Large-l phase shifts and the convergence of partial-wave sums

1. Premises and conventions

I consider the non-relativistic elastic scattering of two distinguishable, spinless particles with reduced mass m and energy of relative motion E = ħ²k²/2m, with k > 0. They interact through a real central potential V(r), and I work with U(r) = k²V(r)/E. I write ν = l + 1/2 and x = cos θ, where θ is the scattering angle in the centre-of-mass frame. The sign ≃ means that the ratio of the two sides tends to 1 as the angular momentum l, or a cutoff L on it, goes to infinity at fixed k and fixed potential. Sums without stated limits run over l = 0, 1, 2, …, and integrals without stated limits run from 0 to ∞.

I take U to be piecewise continuous for r > 0, with r|U(r)| bounded inside a core radius a. For r > a it has either a power tail or a Yukawa tail:

U(r) = −A/rⁿ, n > 2,   (1a)

U(r) = −Y exp(−μr)/r, μ > 0.   (1b)

The constants A and Y are real and nonzero, and they are positive for attraction. In both cases w(r) = r|U(r)| is bounded, and the integrals of w(r) and of w(r) ln(1 + r/a) are finite.

The radial function u_l is the solution, regular at the origin, of

u″ + [k² − l(l + 1)/r² − U(r)] u = 0.   (2)

I normalise it so that, for r → ∞,

u_l → sin(kr − lπ/2) + t_l exp[i(kr − lπ/2)],   t_l = exp(iδ_l) sin δ_l.   (3)

Since t_l is unchanged when the phase shift δ_l changes by π, I choose −π/2 < δ_l ≤ π/2. The scattering amplitude and the total cross section are the partial-wave sums

f(θ) = (1/k) Σ (2l + 1) t_l P_l(x),   (4)

σ = (4π/k²) Σ (2l + 1) sin²δ_l,   (5)

where P_l is the Legendre polynomial.

2. An integral equation for t_l

I use the Riccati–Bessel functions ĵ(ρ) = ρ j_l(ρ) and ĥ(ρ) = ρ[j_l(ρ) + i y_l(ρ)], with j_l and y_l the spherical Bessel functions of the first and second kind. At large ρ they go over into sin(ρ − lπ/2) and −i exp[i(ρ − lπ/2)], and their Wronskian is ĵĥ′ − ĵ′ĥ = i. With r₁ the smaller and r₂ the larger of r and r′, I define

G_l(r, r′) = −(i/k) ĵ(kr₁) ĥ(kr₂).   (6)

This function solves the free radial equation for r ≠ r′, is regular at the origin and is outgoing at infinity. By the Wronskian its slope jumps by 1 at r = r′, so it is the outgoing Green function, and (2) with (3) becomes

u_l(r) = ĵ(kr) + ∫ G_l(r, r′) U(r′) u_l(r′) dr′.   (7)

Letting r → ∞ in (7) and comparing with (3), I find

t_l = −(1/k) ∫ ĵ(kr) U(r) u_l(r) dr.   (8)

Replacing u_l by ĵ gives the first-order (Born) term B_l. I define it together with its counterpart D_l for the modulus of the potential:

B_l = −k ∫ U(r) j_l(kr)² r² dr,   D_l = k ∫ |U(r)| j_l(kr)² r² dr.   (9)

3. The first-order term dominates at large l

To bound t_l − B_l I split the potential as U = s v², with v = √|U| and s the sign of U. I put φ = v u_l and φ₀ = v ĵ, both square integrable, with ‖φ₀‖² = kD_l. Multiplying (7) by v gives φ = φ₀ + Tφ, where the operator T has the kernel v(r) G_l(r, r′) v(r′) s(r′). The norm of T is at most its Hilbert–Schmidt norm ε_l, given by

ε_l² = ∫∫ |U(r)| |G_l(r, r′)|² |U(r′)| dr dr′.   (10)

If ε_l < 1, the Neumann series φ = φ₀ + Tφ₀ + T²φ₀ + … converges, and the geometric series of the norms gives ‖φ − φ₀‖ ≤ ‖φ₀‖ ε_l/(1 − ε_l). By (8) and (9), t_l − B_l is −1/k times the scalar product of φ₀ with s(φ − φ₀). The Cauchy–Schwarz inequality then yields

|t_l − B_l| ≤ D_l ε_l/(1 − ε_l).   (11)

I obtain the behaviour of ε_l from the expansion of the three-dimensional Green function. For two points at radii r and r′ whose directions enclose an angle with cosine ξ, the distance d obeys d² = r² + r′² − 2rr′ξ, and

−exp(ikd)/d = (1/rr′) Σ (2l + 1) G_l(r, r′) P_l(ξ).   (12)

I integrate the squared modulus of (12) over ξ from −1 to 1. On the left the exponential drops out, and the integral of 1/d² is (1/rr′) ln[(r + r′)/|r − r′|]. On the right the Legendre polynomials are orthogonal, with squared norm 2/(2l + 1). Hence

Σ (2l + 1) |G_l(r, r′)|² = (rr′/2) ln[(r + r′)/|r − r′|].   (13)

All terms are non-negative, so I may multiply by |U(r)U(r′)| and integrate term by term:

Σ (2l + 1) ε_l² = (1/2) ∫∫ w(r) w(r′) ln[(r + r′)/|r − r′|] dr dr′ = N².   (14)

The number N defined here is finite. Because (r + r′)/a ≤ (1 + r/a)(1 + r′/a), the logarithm is at most ln(1 + r/a) + ln(1 + r′/a) plus the positive part of ln(a/|r − r′|). The first two terms give finite integrals by the premises on w. The integral of the third over r′ is at most 2a, so it contributes a finite amount because w is bounded and integrable.

No term of (14) exceeds the whole sum, so ε_l ≤ N/√(2l + 1). Thus ε_l tends to zero whatever the strength of the potential, and (11) shows that (t_l − B_l)/D_l → 0.

4. The first-order integral for a power tail

I denote by β_l the value of B_l when the tail formula is used for all r, the core included. For (1a) I substitute ρ = kr and use j_l(ρ)² = (π/2ρ) J_ν(ρ)², with J_ν the ordinary Bessel function:

β_l = (π/2) A k^(n−2) ∫ ρ^(1−n) J_ν(ρ)² dρ.   (15)

The integrand behaves as ρ^(2l+2−n) at the origin, so the integral exists for 2l + 3 > n. The Weber–Schafheitlin formula, valid for 0 < λ < 2ν + 1, reads

∫ ρ^(−λ) J_ν(ρ)² dρ = Γ(λ) Γ(ν + (1 − λ)/2) / [2^λ Γ((1 + λ)/2)² Γ(ν + (1 + λ)/2)].   (16)

With λ = n − 1 it gives

β_l = C g_n(l),   C = c_n A k^(n−2),   (17)

where

c_n = π Γ(n − 1)/[2ⁿ Γ(n/2)²],   g_n(l) = Γ(ν + 1 − n/2)/Γ(ν + n/2).

By Stirling's formula a ratio Γ(ν + α)/Γ(ν + α′) is asymptotic to ν^(α−α′). Therefore g_n(l) ≃ ν^(1−n), and β_l ≃ C ν^(1−n).

5. The first-order integral for a Yukawa tail

I start from the addition theorem sin(qr)/(qr) = Σ (2l + 1) j_l(kr)² P_l(x), in which q² = 2k²(1 − x). Projecting it on P_l gives j_l(kr)² as one half of the integral of P_l(x) sin(qr)/(qr) over x from −1 to 1. I insert this in (9) with the tail (1b) and do the radial integral first, which the absolute convergence permits:

∫ exp(−μr) sin(qr) dr/q = 1/(μ² + q²) = 1/[2k²(z − x)],   z = 1 + μ²/2k².

Neumann's formula defines the Legendre function of the second kind Q_l(z), for z > 1, as one half of the integral of P_l(x)/(z − x) over x from −1 to 1. It follows that

β_l = (Y/2k) Q_l(cosh χ),   cosh χ = 1 + μ²/2k²,   χ > 0.   (18)

For large l I use the integral representation

Q_l(cosh χ) = ∫ from χ to ∞ of exp(−ντ) dτ/√[2(cosh τ − cosh χ)].   (19)

I put τ = χ + y/ν. Since cosh is convex, ν(cosh τ − cosh χ) ≥ y sinh χ, and the left side tends to the right side as ν → ∞ at fixed y. After the factor exp(−νχ)/√ν is taken out, the integrand is therefore bounded by its own limit, exp(−y)/√(2y sinh χ), which is integrable. Dominated convergence and ∫ exp(−y) dy/√y = √π give

Q_l(cosh χ) ≃ √[π/(2ν sinh χ)] exp(−νχ).   (20)

6. The core drops out

Poisson's integral writes j_l(ρ) as ρ^l times an integral of cos(ρy) with the positive weight (1 − y²)^l on −1 ≤ y ≤ 1. Replacing the cosine by 1 gives |j_l(ρ)| ≤ ρ^l/(2l + 1)!!. Inside the core, both |U| and the modulus of the continued tail are at most M r^(−γ) for some constant M, with γ = n for (1a) and γ = 1 for (1b). For 2l + 3 > γ the core contribution of either function to (9) is thus at most

Z_l = M k a^(3−γ) (ka)^(2l) / [(2l + 3 − γ) ((2l + 1)!!)²].   (21)

The ratio Z_(l+1)/Z_l is less than (ka)²/(2l + 3)² and tends to zero. The ratio β_(l+1)/β_l tends to 1 by (17), or to exp(−χ) by (18) and (20). Hence Z_l/|β_l| → 0.

The tail has one sign, so B_l differs from β_l, and D_l differs from |β_l|, by at most 2Z_l. This gives B_l ≃ β_l and D_l ≃ |β_l|, and (11) then gives t_l ≃ β_l. In particular |sin δ_l| = |t_l| tends to zero. On my chosen branch δ_l tends to zero as well, so that δ_l ≃ t_l. I have arrived at the two large-l laws:

power tail:   δ_l ≃ c_n A k^(n−2) ν^(1−n),   (22a)

Yukawa tail:   δ_l ≃ (Y/2k) √[π/(2ν sinh χ)] exp(−νχ).   (22b)

They hold under the premises of section 1, at fixed k, for any strength of the potential. Neither contains a parameter of the core, and in both the phase shift at large l is positive for an attractive tail.

7. Convergence of the sums

When a sum is cut off so that it keeps the waves with l < L, I call the omitted part its remainder and mark it with Δ. Two series with asymptotically equal terms of one sign converge or diverge together, and if they converge their remainders are asymptotically equal. Comparison with an integral shows that the sum of ν^(−α) over l ≥ L converges for α > 1, where it is asymptotic to L^(1−α)/(α − 1), and diverges for α ≤ 1.

For the power tail, (22a) makes the terms of (5) asymptotic to (8πC²/k²) ν^(3−2n). The exponent α = 2n − 3 exceeds 1 for n > 2. So σ is finite for every tail (1a), and

Δσ ≃ 4πC² L^(4−2n)/[(n − 2)k²].   (23)

To see that the condition n > 2 cannot be relaxed to include n = 2, I solve (2) directly for U = −A/r² at all r, with A nonzero and less than 1/4. The potential merges with the centrifugal term and changes the order of the Bessel function from ν to ν′ = √(ν² − A). I take the solution √r J_ν′(kr), whose phase at large r is kr − ν′π/2 + π/4. Comparison with the free solution gives

δ_l = (π/2)[ν − √(ν² − A)] ≃ πA/(4ν),

which is (22a) with c₂ = π/4. The terms of (5) are then asymptotic to π³A²/(2k²ν), and the cross section diverges like the harmonic series.

In the forward direction P_l(1) = 1, and the real and imaginary parts of (4) are

Re f(0) = (1/k) Σ (2l + 1) sin δ_l cos δ_l,   Im f(0) = (1/k) Σ (2l + 1) sin²δ_l = kσ/4π.

The second relation is the optical theorem, and it shows that the imaginary part converges together with σ. The terms of the real part are linear in the small phase shift and are asymptotic to (2C/k) ν^(2−n). Their sum converges for n > 3, with

Δ Re f(0) ≃ 2C L^(3−n)/[(n − 3)k].   (24)

For n = 3 the truncated sum grows as (2C/k) ln L, and for 2 < n < 3 it grows as 2C L^(3−n)/[(3 − n)k]. In the range 2 < n ≤ 3 the cross section is therefore finite while the forward series diverges. For n > 3 the inequality |P_l(x)| ≤ 1 makes (4) absolutely and uniformly convergent at all real angles. The amplitude is then continuous, and its remainder at any angle has a bound asymptotic to the modulus of (24).

For the Yukawa tail, the factor 2l + 1 = 2ν in (5) cancels the 1/ν in the square of (22b). The terms are asymptotic to π²Y² exp(−2νχ)/(k⁴ sinh χ), a geometric sequence, whose sum over l ≥ L gives

Δσ ≃ π²Y² exp(−2Lχ)/(2k⁴ sinh²χ).   (25)

The amplitude series in this case converges at complex x too. I write x = cosh ζ, with η = Re ζ ≥ 0. Laplace's integral expresses P_l(x) as the average of (cosh ζ + sinh ζ cos ψ)^l over 0 ≤ ψ ≤ π. The bracket equals exp(ζ) cos²(ψ/2) + exp(−ζ) sin²(ψ/2), so |P_l(x)| ≤ exp(lη). By (22b) the terms of (4) are then bounded by a constant times √ν exp[−l(χ − η)]. The series converges uniformly for η ≤ η₀ whenever η₀ < χ. Hence f is analytic in x inside the ellipse with foci ±1 and semi-major axis cosh χ = 1 + μ²/2k², which contains all real angles, θ = 0 included.

8. Multiplication by 1 − cos θ

The Legendre polynomials obey (2l + 1) x P_l = (l + 1) P_(l+1) + l P_(l−1). I apply this to each term of a truncated sum (4) and collect the coefficient of each polynomial. The result involves the reduced sequence

(Rt)_l = t_l − [l t_(l−1) + (l + 1) t_(l+1)]/(2l + 1),   (26)

in which the term with t_(l−1) is absent for l = 0. With both sums running from l = 0 to l = L, the identity is

(1 − x) Σ (2l + 1) t_l P_l = Σ (2l + 1) (Rt)_l P_l + (L + 1)[t_(L+1) P_L − t_L P_(L+1)].   (27)

For both tails L t_L tends to zero by (22a) and (22b), so the last term vanishes in the limit at every real angle. For θ ≠ 0 the original and the reduced series thus converge together, and (1 − cos θ) f(θ) is the series (4) with t_l replaced by (Rt)_l.

I first apply R to the first-order coefficients (17). With p = n − 1 and h = p/2 they are proportional to g_n(l) = Γ(l + 1 − h)/Γ(l + 1 + h). For l > h the recurrence of the gamma function gives

g_n(l + 1)/g_n(l) = (l + 1 − h)/(l + 1 + h),   g_n(l − 1)/g_n(l) = (l + h)/(l − h).

These ratios differ from 1 by −2h/(l + 1 + h) and by 2h/(l − h). The two weights in (26) add up to 1, so

(Rg_n)/g_n = −[2h/(2l + 1)] [l/(l − h) − (l + 1)/(l + 1 + h)] = −2h²/[(l − h)(l + 1 + h)].

Dividing g_n by (l − h)(l + 1 + h) produces g_(n+2), and therefore

Rg_n = −[(n − 1)²/2] g_(n+2).   (28)

Each multiplication by 1 − cos θ thus makes the first-order coefficients of a power tail fall faster by two powers of l.

For a general smooth sequence t(ν), I rewrite (26) as

Rt = −(1/2)[t(ν + 1) − 2t(ν) + t(ν − 1)] − [t(ν + 1) − t(ν − 1)]/(4ν).

For t = ν^(−p), Taylor's theorem turns the right side into −(t″ + t′/ν)/2 plus a term of order ν^(−p−4). Since t″ + t′/ν = [p(p + 1) − p] ν^(−p−2), I obtain

R ν^(−p) ≃ −(p²/2) ν^(−p−2).   (29)

To carry this over to the full coefficients I add a premise on the corrections to (22a), namely

t_l = C ν^(−p) + (a finite sum of powers of ν that fall faster) + o(ν^(−p−2)).   (30)

Here o(ν^(−p−2)) denotes a term whose ratio to ν^(−p−2) tends to zero. Each power in (30) gains two orders by (29). The last term keeps its order, because (26) subtracts from it a weighted mean of its two neighbours. Hence (Rt)_l ≃ −(p²/2) C ν^(−p−2).

The terms of the reduced series are then bounded by a sequence asymptotic to p²|C| ν^(−n)/k, which is summable. Under (30) the amplitude series therefore converges at every θ ≠ 0, including the range 2 < n ≤ 3 in which it diverges at θ = 0. If I keep the waves l < L of the reduced series and divide by 1 − cos θ, the error in f has a bound asymptotic to

(n − 1)|C| L^(1−n)/[k(1 − cos θ)].   (31)

For the Yukawa coefficients (18), the recurrence (l + 1) Q_(l+1) + l Q_(l−1) = (2l + 1) z Q_l, valid for l ≥ 1, gives (Rβ)_l = (1 − z) β_l = −(μ²/2k²) β_l. These coefficients are multiplied by a constant, and their rate of decay is unchanged.

9. Numerical illustration: a model K–K collision at 400 K

I take two potassium atoms of different isotopes, with masses of 39 amu and 41 amu, and treat them as distinguishable spinless particles in one central potential. Its tail is V = −C₆/r⁶, with an assumed model coefficient C₆ = 4000 E_h a₀⁶, where E_h is the hartree and a₀ the Bohr radius. I use the single collision energy E = k_B T at T = 400 K, which is 34.5 meV. Then m = 20.0 amu, k = 182 nm⁻¹ and A = k²C₆/E = 2290 nm⁴.

For n = 6, (17) gives c₆ = 3π/32. As a second assumption of the model I use the limiting form (22a) as the phase shift, modulo π, at every l:

δ_l = (ν₀/ν)⁵,   ν₀⁵ = C = (3π/32) A k⁴.   (32)

This gives ν₀ = 236, so the phase passes through one radian at the impact parameter ν₀/k = 1.30 nm. All the following numbers belong to this model.

As scales for the remainders I define f₀ and σ₀ by replacing the forward sum (4) and the sum (5) with integrals over ν. Since t = [exp(2iδ) − 1]/2i,

f₀ = (1/ik) ∫ ν [exp(2iδ) − 1] dν.

I integrate by parts; the boundary term vanishes as ν² at the origin and as ν⁻³ at infinity. With y = 2(ν₀/ν)⁵ there remains (ν₀²/2k) 2^(2/5) ∫ y^(−2/5) exp(iy) dy. Turning the path onto the positive imaginary axis evaluates this last integral as Γ(3/5) exp(3πi/10). With H = 2^(2/5) Γ(3/5) and the optical theorem,

Re f₀ = (ν₀²/2k) H sin(π/5),   σ₀ = (2πν₀²/k²) H cos(π/5).   (33)

The values are Re f₀ = 177 nm and σ₀ = 16.9 nm². Dividing (23) and (24), taken at n = 6, by (33) gives

Δσ/σ₀ ≃ (ν₀/L)⁸/[2H cos(π/5)],   Δ Re f(0)/Re f₀ ≃ 4(ν₀/L)³/[3H sin(π/5)].   (34)

For three cutoffs these formulas yield:

L = 500:   Δσ/σ₀ = 7.74 × 10⁻⁴,   Δ Re f(0)/Re f₀ = 0.121

L = 1000:   Δσ/σ₀ = 3.02 × 10⁻⁶,   Δ Re f(0)/Re f₀ = 0.0152

L = 2000:   Δσ/σ₀ = 1.18 × 10⁻⁸,   Δ Re f(0)/Re f₀ = 0.00190

Direct summation of the waves with 500 ≤ l < 1000 reproduces the differences between the first two rows to within a thousandth of their size. Solving (34) for a relative remainder of 0.001, I need about 484 waves for the cross section and about 2480 for the real part of the forward amplitude, which is 5.1 times as many.

How many waves does each sum need for a given accuracy? I plot the two asymptotic remainders (34) against the cutoff L for the model at T = 400 K, with ν₀ = 236; on logarithmic axes they are straight lines, of slope −8 for the cross section and −3 for the real part of the forward amplitude. The vertical lines mark where they reach the relative remainder 0.001, and the ratio of the two cutoffs grows as the required remainder is made smaller.

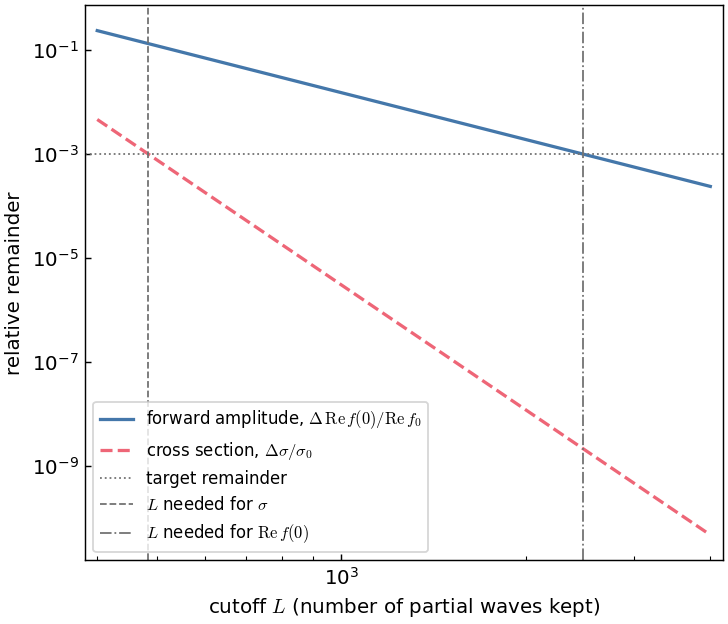

The phases (32) give t_l = Cν⁻⁵ plus a term of order ν⁻¹⁰, so they satisfy (30). At l = 1000, direct evaluation of (26) multiplies the real part of the coefficient by −1.25 × 10⁻⁵, and the factor −25/(2ν²) predicted by (29) is −1.25 × 10⁻⁵. With the cutoff L = 1000 and the angle θ = 0.1 rad, the asymptotic bound on the error in f is 2.69 nm for the original series, by (24), and 0.00403 nm for the reduced series, by (31).